\section*{How a finite wavelength spoils the cancellation of radial buoyancy}

A melt whose temperature rises as $r^2$ from axis to wall feels, relative to the axis, an upward buoyancy growing as $r^2$. A magnetic field travelling downward can oppose it with a force of the same shape, provided that $kR\ll1$, where $k$ is the axial wavenumber and $R$ the melt radius. This tutorial finds the first correction when that condition is dropped.

\subsection*{The balance for a long wave}

Let $z$ point downward along the axis of a vertical cylindrical melt at rest, with uniform conductivity $\sigma$. The wave is axisymmetric, has angular frequency $\omega$ and constant peak amplitude $B$ on the axis, and has no azimuthal magnetic component. The skin effect is weak, so the field of the induced currents is left out. For $kR\ll1$ the axial field is taken as uniform across the radius:
\begin{equation}
B_z=B\cos\theta,\qquad \theta=\omega t-kz .
\end{equation}
Faraday's law and $\nabla\cdot\mathbf B=0$ then give
\begin{equation}
E_\varphi=\frac{\omega B r}{2}\sin\theta,\qquad
B_r=-\frac{kBr}{2}\sin\theta .
\end{equation}
The current density is $j_\varphi=\sigma E_\varphi$, and the axial force density is $f_z=-j_\varphi B_r$. Since $\sin^2\theta$ averages to $1/2$ over a period,
\begin{equation}
\langle f_z\rangle=\frac{\sigma\omega kB^2r^2}{8}.
\end{equation}
The radial force $j_\varphi B_z$ contains $\sin\theta\cos\theta$ and averages to zero.

Take the temperature as $T=T_0+\Delta T\,r^2/R^2$ and use the Boussinesq approximation with density $\rho$, expansion coefficient $\beta$ and gravity $g$. The buoyancy relative to the axis is $\rho g\beta\Delta T\,r^2/R^2$, directed upward. The mean forces cancel at every radius if
\begin{equation}
B^2=B_0^2=\frac{8\rho g\beta\Delta T}{\sigma\omega kR^2}.
\end{equation}

\subsection*{Where the assumption enters}

The assumption enters through the uniform $B_z$. With the induced currents' field left out, the magnetic field in the melt must be curl-free:
\begin{equation}
\frac{\partial B_z}{\partial r}=\frac{\partial B_r}{\partial z}.
\end{equation}
The radial field found above makes the right side $\frac12k^2rB\cos\theta$, whereas a uniform $B_z$ makes the left side zero. Integrating from the axis supplies the missing term:
\begin{equation}
B_z=B\left(1+\frac{k^2r^2}{4}\right)\cos\theta .
\end{equation}
Faraday's law and $\nabla\cdot\mathbf B=0$, applied again, multiply both $E_\varphi$ and $B_r$ by $1+k^2r^2/8$. The force contains their product, so to first order in $k^2r^2$
\begin{equation}
\langle f_z\rangle=\frac{\sigma\omega kB^2r^2}{8}
\left(1+\frac{k^2r^2}{4}\right).
\end{equation}
For any $kR$, the regular curl-free solution is $B_z=B I_0(kr)\cos\theta$, with $I_n$ the modified Bessel functions. The same steps give
\begin{equation}
\langle f_z\rangle=\frac{\sigma\omega B^2}{2k}\,I_1^2(kr).
\end{equation}

\subsection*{What retuning can and cannot do}

Define $\varepsilon=k^2R^2/4$ and $x=r/R$. At $B=B_0$ the field force exceeds buoyancy by $\rho g\beta\Delta T\,\varepsilon x^4$, directed downward. An axial force that varies with radius has a nonzero curl, so pressure cannot balance it.

Reducing $B^2$ to $(1-\varepsilon)B_0^2$ restores the balance at the wall to first order. The net force left between axis and wall is upward:
\begin{equation}
f_{\mathrm{up}}=\rho g\beta\Delta T\,\varepsilon x^2(1-x^2).
\end{equation}
Its peak, at $r=R/\sqrt2$, is one quarter of the original wall excess. No amplitude removes the mismatch completely: cancelling the $x^2$ terms requires $B=B_0$, which leaves the $x^4$ term.

Retuning replaces a downward excess that is largest at the wall by an upward one that vanishes there, but inside $r=R/\sqrt2$ it makes the mismatch larger in magnitude. The curves give the mean net axial force density to first order in $\varepsilon$, positive downward and in units of $\varepsilon\rho g\beta\Delta T$, for the original and the retuned amplitude.

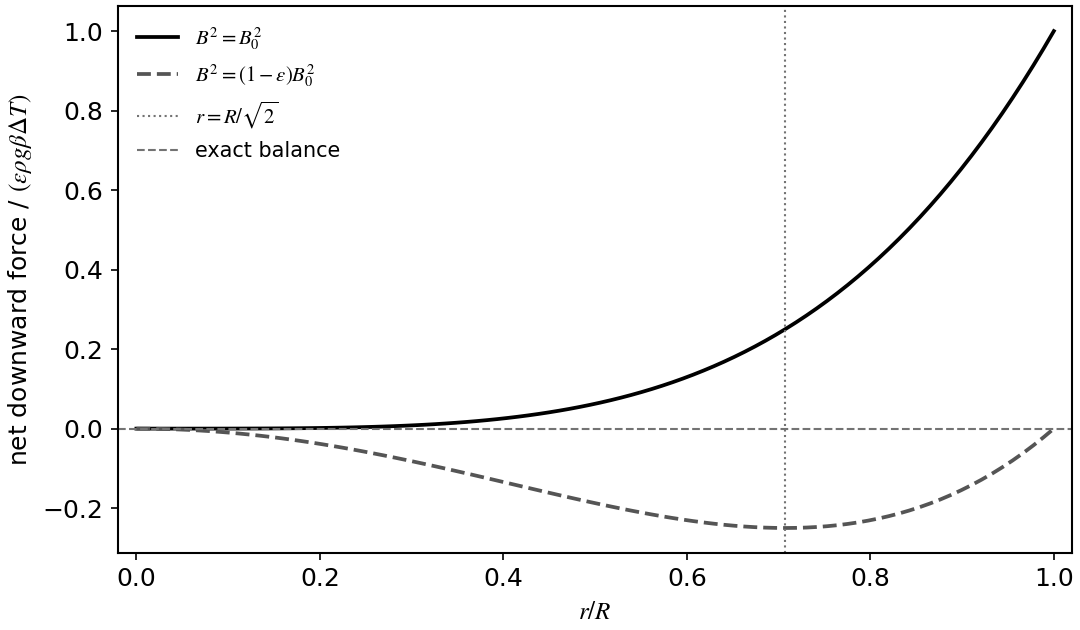

\subsection*{Size in a germanium ampoule model}

Consider a model germanium melt with $\Delta T=$ 2\,K at 100\,Hz. The assumed parameters are:
\begin{itemize}
\item radius 10\,mm and axial wavelength 200\,mm;
\item conductivity 1.5 × 10⁶\,S/m and density 5500\,kg/m$^3$;
\item expansion coefficient 10⁻⁴\,K$^{-1}$.
\end{itemize}
With $g=$ 9.81\,m/s$^2$, the long-wave balance gives $B_0=$ 5.40\,mT. The wavelength gives $kR=$ 0.314, and the results are:

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
First correction to the wall force, $\varepsilon$ & 2.47\,\%\\
Wall correction from the Bessel formula & 2.493\,\%\\
Wall excess as a temperature, $\varepsilon\Delta T$ & 49.3\,mK\\
Retuned amplitude, $B_0\sqrt{1-\varepsilon}$ & 5.33\,mT\\
Peak mismatch after retuning, $\varepsilon\Delta T/4$ & 12.3\,mK
\end{tabular}
\end{center}

The weak-skin premise can be checked in the same model. Including the field of the induced currents replaces $k^2$ in the radial equation for $B_z$ by $\kappa^2=k^2+i\mu_0\sigma\omega$. The amplitude of $E_\varphi$ becomes proportional to $I_1(\kappa r)/\kappa$, while $B_r=-(k/\omega)E_\varphi$ still holds. At fixed axial amplitude $B$, the wall force therefore exceeds the $r^2$ law by the fraction
\begin{equation}
\left|\frac{2I_1(\kappa R)}{\kappa R}\right|^2-1 .
\end{equation}
Its value is 2.500\,\%, which differs from the Bessel result without induced field by less than one hundredth of $\varepsilon$. The mean radial force is now nonzero, but it depends on $r$ alone and is balanced by pressure. In this model, the finite wavelength thus accounts for nearly all of the change in axial force.